When a catalyst's surface fills up, every adsorbate takes room from the reaction. Langmuir kinetics with a single slow step gives this crowding a simple price, and we can ask how much of that rule survives when two steps are slow together. The test is a model reaction, A₂ + 2B → 2AB, at 500 K. A\* and B\* combine to AB\*, which then desorbs, while C\* only occupies sites. The vertical axis shows how $\ln r$, the logarithm of the steady rate, responds when the free energy $G_n$ of one surface species is lowered, with all transition states held fixed and $\beta = 1/k_BT$.

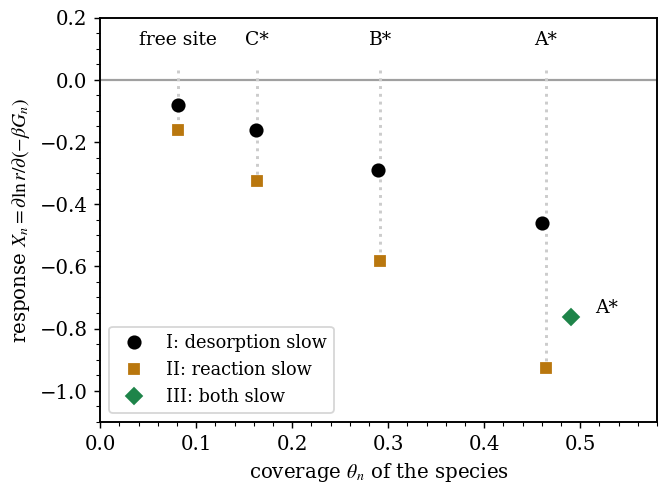

**The familiar limit: one slow step**

Start with the black circles and lay a ruler from the origin through them. The spectator C\* falls on the same line as the reactants A\* and B\*. Being useful to the reaction earns a species no discount, because stabilising a reactant under a fixed transition state also raises the barrier it must climb. The gain in its population and the loss in its rate constant cancel, leaving only the sites it takes from others.

With adsorption in equilibrium, the rate follows

$$r \propto \theta_*^{\,s},$$

where $\theta_*$ is the fraction of free sites and $s$ the number of sites that the slow step involves. Stabilising an adsorbate $n$ changes $\ln\theta_*$ in proportion to $-\theta_n$, so $X_n=-s\,\theta_n$. The free site obeys the same rule: lowering its energy makes bare sites more common, but also puts each one deeper below the transition state.

**The neighbour: a slow step on two sites**

Now follow the dotted guides down to the orange squares. The coverages hardly move, yet each response doubles. Desorption involves one site; the reaction between A\* and B\* involves two, so the loss of free sites counts twice.

For B\*, the squares give a response of about $-0.58$. Lowering its energy by 10 meV, or $0.232\,k_BT$, multiplies the rate by roughly

$$e^{-0.58\times0.232}\approx0.87.$$

When desorption is slow, the same change gives about $0.93$. The two-site penalty is the square of the one-site penalty, within reading accuracy.

**What changes when control is shared**

The green diamond belongs to a surface with different adsorption energies, so its height shouldn't be compared directly with the other A\* markers. Compare the slopes of the lines from the origin instead. The diamond's line runs between the other two.

What carries over is the proportionality: within one steady state, all species still share a single slope. What changes is the integer $s$, which becomes an average,

$$X_n=-\sigma\theta_n,\qquad \sigma=\sum_i s_iX_i .$$

Here $X_i$ is the rate control of step $i$: the response of $\ln r$ to lowering that step's transition state, again in units of $k_BT$. These controls add up to one. Since every step here involves either one site or two, $\sigma-1$ is the total control held by the two-site steps.

Read the diamond's coordinates, divide the size of its response by its coverage, and subtract one. A single species has now told you how control is divided between one-site and two-site steps. It can't tell you which two-site step matters, since the adsorption of A₂ also needs two sites. The calculation settles that: adsorption holds only about 0.005 of the control, and the surface reaction holds practically all the rest of the two-site share.

**Use it on a species that isn't drawn**

On this third surface, the spectator C\* covers 0.10 of the sites. How strongly does the rate respond to its energy?

You need no barrier for C\* and no new solution of the kinetics. Multiply its coverage by the slope you found from A\*, keeping the minus sign. The result should be close to $-0.16$. C\* takes no part in making AB, yet its response reveals the same division of control as that of A\*.

This transfer from one species to another relies on the model's assumptions: one kind of site, one site per species, random mixing, fixed gas activities and energies that don't depend on coverage. If adsorbates repel or attract one another, a common slope is no longer guaranteed.